# Estimating an optimal contact coupling

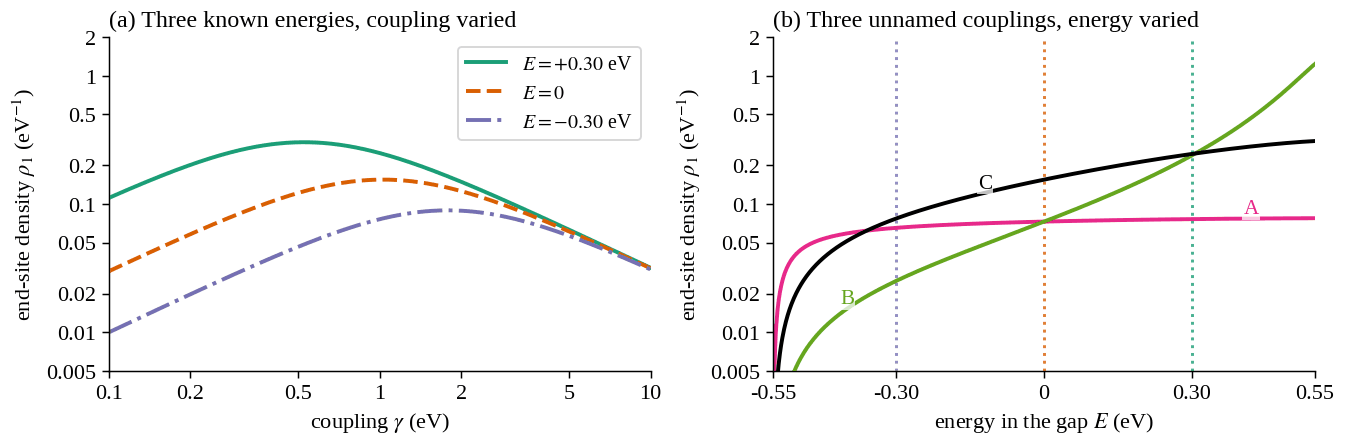

A metal touches the end site of a model semi-infinite chain whose site energies alternate, leaving a gap. For independent electrons and a very wide, flat metal band, the density of states on the end site is

$$\rho_1=\frac{1}{\pi}\,\frac{\gamma}{D^2+\gamma^2}.$$

Here $\gamma$ is the coupling to the metal, proportional to the square of the contact hopping. $D$ describes how the isolated chain's end responds to being driven; it depends on the energy $E$ but not on $\gamma$. Each curve in panel (b) has one fixed coupling.

**Exercise.** Consider the energy at which curves A and C cross. Estimate the coupling that would give the largest end-site density at that energy.

## Solution

**Coupling of C.** Carry C's height at $E=0$ over to the dashed curve in panel (a). It lands at the maximum, so $\gamma_C\approx1$ eV.

**Coupling of A.** A's height at $E=0$ meets the dashed curve twice, near 0.26 and 4 eV. The line at $E=+0.30$ eV decides between them. A has hardly risen there, and on the solid curve in panel (a) only the larger coupling gives such a low density. So $\gamma_A\approx4$ eV.

**The crossing.** Here both couplings give the same density at the same $D$:

$$\frac{\gamma_A}{D^2+\gamma_A^2}=\frac{\gamma_C}{D^2+\gamma_C^2}
\quad\Rightarrow\quad D^2=\gamma_A\gamma_C .$$

Hence $|D|\approx\sqrt{4\times1}\ \text{eV}=2$ eV.

**The optimum.** Setting $d\rho_1/d\gamma=0$ gives $\gamma=|D|$, so the best coupling is **about 2 eV**.

**Check.** The crossing lies slightly to the left of the $-0.30$ eV line. In panel (a), the maximum moves to stronger coupling as the energy falls, so the answer should lie somewhat beyond the dash-dotted maximum. It does.

The crossing thus joins two contacts on opposite sides of the optimum. C feeds too little density in from the metal; A is coupled so strongly that the end site's states are spread over a wide energy range. Each misses the best $\gamma$ by a factor of two.